PREMISES AND DATA

A model of the methane plasma ion CH₄⁺ loses a hydrogen atom, CH₄⁺ → CH₃⁺ + H, across a single barrier. The ion does not rotate, and one reaction path is counted. There are three premises. The states of the well at energy E stay equally populated during the decay. Flux that has passed the barrier does not return. Near the saddle point the reaction coordinate q separates from the other vibrations, which are harmonic.

E is measured from the zero-point level of the ion. The barrier height E₀ includes the zero-point energies of the ion and of the transition state, and X = E − E₀ is the excess energy. A channel n is a state of the bound vibrations of the transition state, with excitation energy εₙ ≥ 0. In that channel the reaction coordinate has the energy x = X − εₙ relative to the barrier top. The product threshold lies a distance B below the top, with 0 < B ≤ E₀. The unit step is Θ, with Θ(0) = 1. Further, β = 1/(k_B T), and "lifetime" means 1/k.

A nonlinear ion of five atoms has nine vibrations, of which eight remain bound at the saddle. The following values are assumed, and every number derived from them belongs to the model.

Well: nine oscillators with the common quantum w = 200 meV.
Transition state: six oscillators with the quantum w and two soft ones with w_s = 50 meV. These eight quanta are written wᵢ.
Barrier: height E₀ = 1800 meV, barrier quantum ħω = 80 meV, height above the products B = 200 meV.

The level of the well with v quanta holds (v + 1)(v + 2)…(v + 8)/8! states. Spreading them over the spacing w and putting v = E/w defines the smooth density of states used throughout:

ρ(E) = (E/w + 1)(E/w + 2)…(E/w + 8)/(8! w).   (1)

For the barrier E₀ − ½mω²q², with mass m, Kemble's formula gives the transmission probability

P(x) = 1/(1 + e^(−x/Δ)),   Δ = ħω/2π.   (2)

The model takes (2) for x ≥ −B and P = 0 for x < −B. "Full parabola" means that (2) is used at all x, which is the limit B → ∞.

QUESTION 1. Derive the rate constant at fixed energy and recover the RRKM formula.

Solution. Let each state in a shell of width dE be occupied with probability f, so that the well holds the population fρ(E)dE. In one channel, the states that move toward the barrier with momenta between p and p + dp have the density dp/h per unit length and the speed p/m. They carry the flux f(p/m)dp/h = f dE/h, which is the same in every channel. Separability keeps n fixed during the passage, so the fraction P(X − εₙ) of this flux gets through. The total outflow divided by the population is Miller's form,

k(E) = N/(hρ(E)),   N = Σₙ P(E − E₀ − εₙ).   (3)

With Θ in place of P, the sum N becomes the number N₀ of channels with εₙ ≤ X, and (3) is the RRKM formula. In the model the channel energies are jw_s + lw, with j, l = 0, 1, 2, …, and the pair (j, l) stands for (j + 1)·C(l + 5, 5) channels, C being the binomial coefficient.

QUESTION 2. Find the scales and the dimensionless groups.

Solution. The product hρ is a time, so the scale of the rate is

k₀ = 1/(hρ(E₀)).

To form an energy from powers of ħ, m and ω, the dimension of length requires the first power of ħ. The dimension of mass then requires the zeroth power of m, and that of time the first power of ω. Hence P depends on x/ħω, and the mass acts through ω. Measuring energies in units of Δ gives the groups

y = X/Δ,   wᵢ/Δ,   b = B/Δ,   η = Δ·(d ln ρ/dE) at E₀.

A temperature adds one more group,

λ = βΔ = u/2π = T_c/T,   with u = βħω and T_c = Δ/k_B.

Equation (3) then reads k/k₀ = N(y, wᵢ/Δ, b)·ρ(E₀)/ρ(E), and ln[ρ(E)/ρ(E₀)] = ηy to first order in y. From (1), η = (Δ/w) Σⱼ 1/(E₀/w + j), with j from 1 to 8. The model has

Δ = 12.7 meV,   T_c = 147.8 K,
ρ(E₀) = 122 states per meV,   k₀ = 1.99 × 10⁹ s⁻¹,
w_s/Δ = 3.93,   w/Δ = 15.7,   b = 15.7,   η = 0.0389.

QUESTION 3. Show that the thermal average of (3) is the transition-state rate times a one-dimensional factor, and evaluate that factor for the full parabola.

Solution. Let the well keep a Boltzmann distribution ρ(E)e^(−βE)/Q, where Q = ∫ρ(E)e^(−βE)dE. The density of states cancels in the average:

k(T) = (1/hQ) Σₙ ∫ P(E − E₀ − εₙ) e^(−βE) dE,   E from 0 to ∞.

Substitute x = E − E₀ − εₙ in each term. Since B ≤ E₀, each integral starts at x = −B, so all channels share one integral. The remaining sum is the partition function of the transition state,

Q‡(β) = Σₙ e^(−βεₙ) = Πᵢ 1/(1 − e^(−βwᵢ)).

Therefore

k(T) = κ·(k_B T/h)(Q‡/Q) e^(−βE₀),
κ = β ∫ P(x) e^(−βx) dx,   x from −B to ∞.   (4)

For P = Θ the factor κ equals 1, and transition-state theory remains.

For the full parabola put t = e^(x/Δ). Then κ becomes λ∫t^(−λ)dt/(1 + t), taken from 0 to ∞. This is Euler's beta integral, which converges for 0 < λ < 1 and gives

κ∞ = πλ/sin πλ = (u/2)/sin(u/2),   u < 2π, that is T > T_c.   (5)

QUESTION 4. Find the limits of κ∞ and the temperature at which the dominant energy drops below the barrier top.

Solution. At high temperature, expansion of the sine in (5) gives

κ∞ = 1 + u²/24 + 7u⁴/(8·6!) + O(u⁶).   (6)

The term u²/24 is Wigner's correction. It is of second order in ħ and falls as 1/T².

For λ approaching 1 from below, write sin πλ = sin π(1 − λ) and expand:

κ∞ = 1/(1 − λ) − 1 + O(1 − λ).

The pole comes from the low-energy side of (4). With ξ = x/Δ, the integrand behaves as e^((1−λ)ξ) for ξ → −∞, and it ceases to decay at λ = 1.

Since d ln P/dξ = 1 − P, the integrand Pe^(−λξ) has its maximum where 1 − P = λ, that is at

x* = Δ ln[(1 − λ)/λ].

This energy lies above the top for λ < 1/2 and below it for λ > 1/2. The first thermal crossover is therefore T = 2T_c = 296 K, where κ∞ = π/2. The second is T_c, where x* runs to −∞.

QUESTION 5. Restore the finite B and follow κ through T_c.

Solution. For λ < 1, subtract from (5) the part of the integral that lies below ξ = −b. For ξ < 0, equation (2) is the geometric series P = Σᵣ (−1)^(r+1) e^(rξ), with r = 1, 2, …. Integration term by term gives

κ = πλ/sin πλ + λ Σᵣ (−1)^(r+1) e^((λ−r)b)/(λ − r).   (7)

The integral (4) is analytic for Re λ > 0. On the right of (7), the pole of the first term at each positive integer cancels against the term with r equal to that integer. By analytic continuation (7) holds for all λ > 0, at the integers as a limit. For b ≫ 1 there are three regimes.

(a) Above T_c, with (1 − λ)b ≫ 1, the term r = 1 is the leading correction:

κ ≈ κ∞ − λe^(−(1−λ)b)/(1 − λ).

(b) Near T_c, expand the first term of (7) about λ = 1 and combine it with the term r = 1:

κ ≈ λ[e^((λ−1)b) − 1]/(λ − 1) − π²λ(λ − 1)/6.

The first part varies with (λ − 1)b, so the crossover occupies |λ − 1| ≲ 1/b. In temperature this is a half-width of about T_c/b = 9.4 K. At T_c itself the integral (4) is elementary for any b:

κ(T_c) = ln(1 + e^b).

This tends to b + e^(−b) for large b and to ln 2 + b/2 for small b. The model gives 15.7.

(c) Below T_c, with (λ − 1)b ≫ 1, the term r = 1 dominates:

κ ≈ λe^((λ−1)b)/(λ − 1).   (8)

For 1 < λ < 2, with (2 − λ)b ≫ 1, the leading relative correction comes from the first term of (7) and equals π(λ − 1)e^(−(λ−1)b)/sin πλ. For λ > 2, with (λ − 2)b ≫ 1, it comes from r = 2 and equals −(λ − 1)e^(−b)/(λ − 2). Because λb = βB, equation (8) gives

κe^(−βE₀) ≈ [λ/(λ − 1)] e^(−b) e^(−β(E₀−B)).

The energy in the Boltzmann factor has moved from the barrier top to the product threshold, at the cost of the factor e^(−b).

The last column below is the integral (4) for the model.

T (K) | u | 1 + u²/24 | κ∞ | κ
600 | 1.55 | 1.10 | 1.11 | 1.11
300 | 3.09 | 1.40 | 1.55 | 1.55
200 | 4.64 | 1.90 | 3.17 | 3.13
150 | 6.19 | 2.60 | 65.8 | 13.8
100 | 9.28 | 4.59 | diverges | 5600

The row at 150 K has (1 − λ)b = 0.24 and belongs to regime (b). The row at 100 K belongs to regime (c), where (8) gives 5600.

QUESTION 6. Find N below the barrier top, with its leading correction.

Solution. For y < 0 every channel has x < 0, so the geometric series for P applies to each. For the full parabola the double series converges absolutely, and the sum over channels can be done first:

N = Q₁e^y − Q₂e^(2y) + Q₃e^(3y) − …,   Qᵣ = Q‡(r/Δ).   (9)

The coefficient Q₁ is the partition function of the transition state at the temperature T_c. In the leading term the channels thus contribute with Boltzmann weights at T_c, although the ion has a fixed energy.

The leading relative correction is −(Q₂/Q₁)e^y. In the model Q₁ = 1.041 and Q₂ = 1.001. The correction reaches one tenth in size at X = −Δ ln(10Q₂/Q₁) = −28.8 meV, which marks the upper end of the exponential regime.

Each mode contributes the factor 1/(1 − e^(−wᵢ/Δ)) to Q₁. For wᵢ ≫ Δ this is approximately 1 + e^(−wᵢ/Δ), and the mode passes the barrier mainly in its ground state. For wᵢ ≪ Δ it is approximately (Δ/wᵢ)(1 + wᵢ/2Δ), and about Δ/wᵢ of its levels take part. The crossover lies at wᵢ ≈ Δ, that is at ħω ≈ 2πwᵢ. All modes of the model have wᵢ > Δ.

A finite B removes the channels with εₙ > X + B. For X ≥ −B the lowest channel survives, and it supplies the fraction 1/Q₁ of the leading term. The cut therefore lowers that term by at most the fraction 1 − 1/Q₁, here 3.9 %.

QUESTION 7. Call the ion metastable if its lifetime lies between t₁ = 1.0 µs and t₂ = 10 µs. Show that the RRKM formula gives no such ions in the model, and locate them with (3).

Solution. The RRKM rate is zero for X < 0. For X ≥ 0 choose the integer v with vw ≤ X < (v + 1)w. Raising the two soft quanta to w cannot increase the number of open channels, so N₀ ≥ C(v + 8, 8). Also ρ(E) ≤ ρ(E₀ + (v + 1)w). Together these give

k_RRKM ≥ (w/h) Πⱼ (v + j)/(E₀/w + v + 1 + j),   j from 1 to 8.

Each factor rises with v, so the bound is lowest at v = 0, where it equals 1/(hρ(E₀ + w)). Without tunnelling the ion either does not decay or has a lifetime of at most hρ(E₀ + w) = 0.905 ns, which is shorter than t₁.

With tunnelling, keep the first term of (9) and the first order in ln ρ:

ln(k/k₀) ≈ ln Q₁ + (1 − η)y.

The growth of the density of states reduces the slope by the factor 1 − η and would reverse it at η = 1. The model has η < 1, and the lifetime t is reached at

X(t) ≈ −Δ ln(k₀tQ₁)/(1 − η).   (10)

Equation (10) gives −101.1 meV for t₁ and −131.7 meV for t₂. Solving (3) numerically, with the density (1) and the cut at −B, gives −101.2 meV and −131.8 meV. The depth below the top grows logarithmically with the lifetime. The width of the metastable window is

X(t₁) − X(t₂) ≈ Δ ln(t₂/t₁)/(1 − η) = 30.5 meV,

from which k₀ and Q₁ have cancelled.

How far below the barrier top do the metastable ions lie, and does the exponential law behind (10) hold there? The plot compares that law with the full rate (3) for ħω = 80 meV and B = 200 meV: the two nearly coincide where they cross the levels 1/t₂ and 1/t₁, between X = -132 meV and -101 meV, in a region where the RRKM rate is zero. Only near the top, where the lowest channel opens, does the full rate bend away and fall below the exponential law.

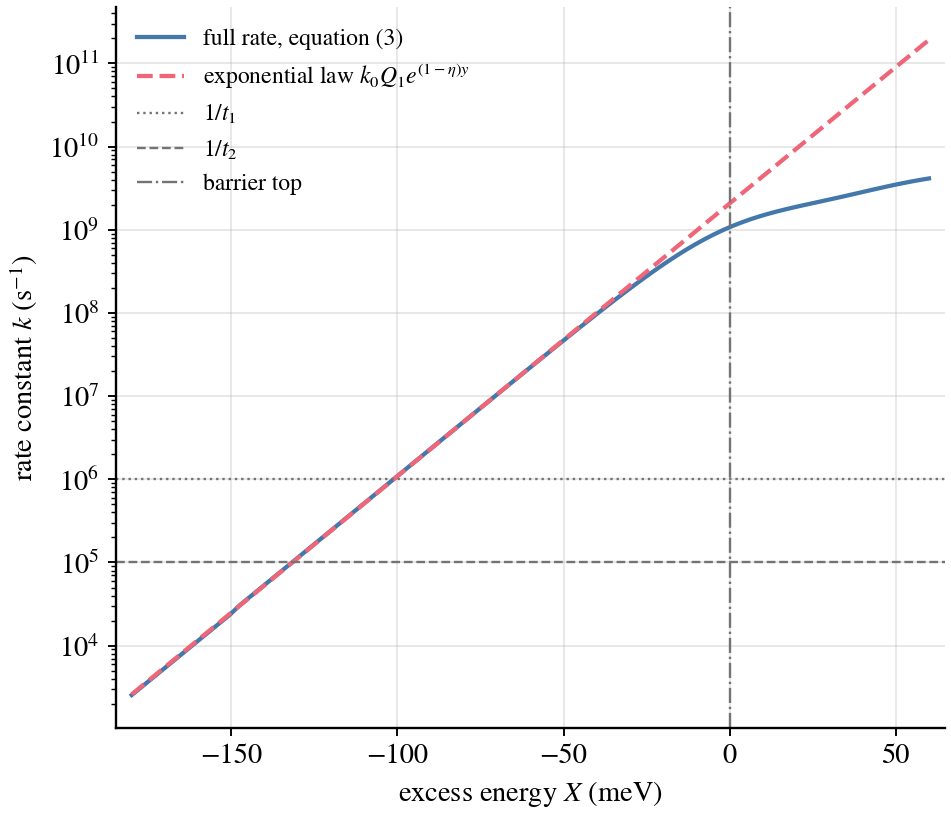

The whole window is available if B exceeds |X(t₂)|, as it does here. At the product threshold X = −B one channel is left, and the lifetime is hρ(E₀ − B)(1 + e^b) = 1.8 ms.

QUESTION 8. Describe N near the channel thresholds. When does the staircase N₀ survive?

Solution. Close to a threshold, (2) gives

P = 1/2 + x/(4Δ) − x³/(48Δ³) + O((x/Δ)⁵),

so a channel is half open at its classical threshold. Far from it, P − Θ is approximately e^(−|x|/Δ) for x < 0 and −e^(−|x|/Δ) for x > 0. Let the nearest threshold lie at a distance δ > 0 from X and hold g channels, all others being farther away. For Δ → 0 then

N − N₀ ≈ ±g e^(−δ/Δ).

The plus sign holds if that threshold lies above X (tunnelling), and the minus sign if it lies below X (reflection above the barrier). Between thresholds the RRKM formula is thus approached exponentially in 1/ħω.

The values of N and k below follow from (3) with the cut at −B.

X (meV) | N₀ | Q₁e^y | N | k (s⁻¹)
-180 | 0 | 7.54 × 10⁻⁷ | 7.25 × 10⁻⁷ | 2550
-120 | 0 | 8.40 × 10⁻⁵ | 8.39 × 10⁻⁵ | 2.43 × 10⁵
-60 | 0 | 0.00935 | 0.00927 | 2.22 × 10⁷
0 | 1 | – | 0.540 | 1.07 × 10⁹
60 | 3 | – | 2.49 | 4.14 × 10⁹
120 | 6 | – | 5.84 | 8.13 × 10⁹

In the last three rows N < N₀, so at these energies reflection outweighs tunnelling.

For the full parabola each P is a step smeared with the derivative P′, and therefore

N(X) = ∫ N₀(X − x) P′(x) dx,   x over the whole real line.

Integration by parts in (4) shows that ∫P′(x)e^(−βx)dx = κ∞, and this extends to complex β with |Re β| < 1/Δ. Put β = 2πi/wᵢ, where the factor i is the imaginary unit. A sinusoidal ripple of period wᵢ and constant amplitude is then seen to be multiplied, in the smearing, by

D = a/sinh a,   a = πħω/wᵢ.   (11)

For a ≪ 1, D ≈ 1 − a²/6, and the ripple survives. For a ≫ 1, D ≈ 2a e^(−a)(1 + e^(−2a)), and it is erased. The crossover D = 1/2 lies at a = 2.18, that is at ħω = 0.693 wᵢ. The model has D = 0.066 for the period w_s and D = 0.78 for the period w, so its two periods lie on opposite sides of the crossover.

QUESTION 9. Find the leading tunnelling correction far above the barrier.

Solution. By Question 3, the full parabola has ∫N e^(−βX)dX = Q‡κ∞/β, the integral running over all X. Let Z = ½Σᵢwᵢ be the zero-point energy of the transition state. Then Q‡ = e^(βZ) Πᵢ 1/(2 sinh(βwᵢ/2)). Expanding the hyperbolic sines and using (6),

Q‡κ∞/β = [e^(βZ)/(β⁹ Πᵢwᵢ)]·[1 + β²((ħω)² − Σᵢwᵢ²)/24 + O(β⁴)].

Define the smooth part of N as the contribution of the pole at β = 0 to the inverse transform. Each term e^(βZ)/β^(r+1) contributes z^r/r!, with z = X + Z. Since 8!/(6!·24) = 7/3,

N_smooth = [z⁸/(8! Πᵢwᵢ)]·[1 + 7((ħω)² − Σᵢwᵢ²)/(3z²) + O(z⁻⁴)].   (12)

The barrier enters the correction as a ninth mode with a negative squared frequency. Tunnelling multiplies the smooth count, and with it the smooth rate, by

1 + 7(ħω)²/(3z²) + O(z⁻⁴).

The expansion is in powers of (ħω/z)² and (wᵢ/z)². The model has Z = 650 meV. At X = 2000 meV the tunnelling term is 0.0021 and the term of the bound modes is −0.081. There (12) gives 3.471 × 10⁵, and the direct sum (3) gives 3.475 × 10⁵.

In the same regime, expansion of (1) about the mean of its eight factors gives

ρ = [(E + 9w/2)⁸/(8! w⁹)]·[1 − 21w²/(E + 9w/2)² + …].

The ratio of the leading terms is the classical RRK form, with both energies counted from the potential energy of the respective stationary point:

k ≈ (w³/(h w_s²))·[(X + Z)/(E + 9w/2)]⁸.

The barrier frequency has dropped out of this limit.

QUESTION 10. Multiply the mass of the reaction coordinate by μ, keeping the curvature mω², E₀, B, ρ and the εₙ fixed. How do the results scale?

Solution. The quantities ω, Δ, T_c and η are divided by √μ, while y, b and wᵢ/Δ are multiplied by √μ. The Wigner term in (6) and the tunnelling term in (12) are proportional to ω², so both fall as 1/μ. At high temperature or high energy the mass therefore changes a correction term by a power of μ.

Below the barrier the mass enters the exponent. Let Q₁′ = Q‡(√μ/Δ), with Δ the original value. The first term of (9) gives

k(original mass)/k(μ-fold mass) ≈ (Q₁/Q₁′) exp[(√μ − 1)|X|/Δ].

For μ > 1 the exponent reaches 1 at |X| = Δ/(√μ − 1), which is the crossover to an exponentially large mass effect. For μ = 2 this depth is 30.7 meV, and T_c falls to 104 K. At the energy where the original ion has the lifetime t₁, the heavier mass lengthens the lifetime by the factor 28.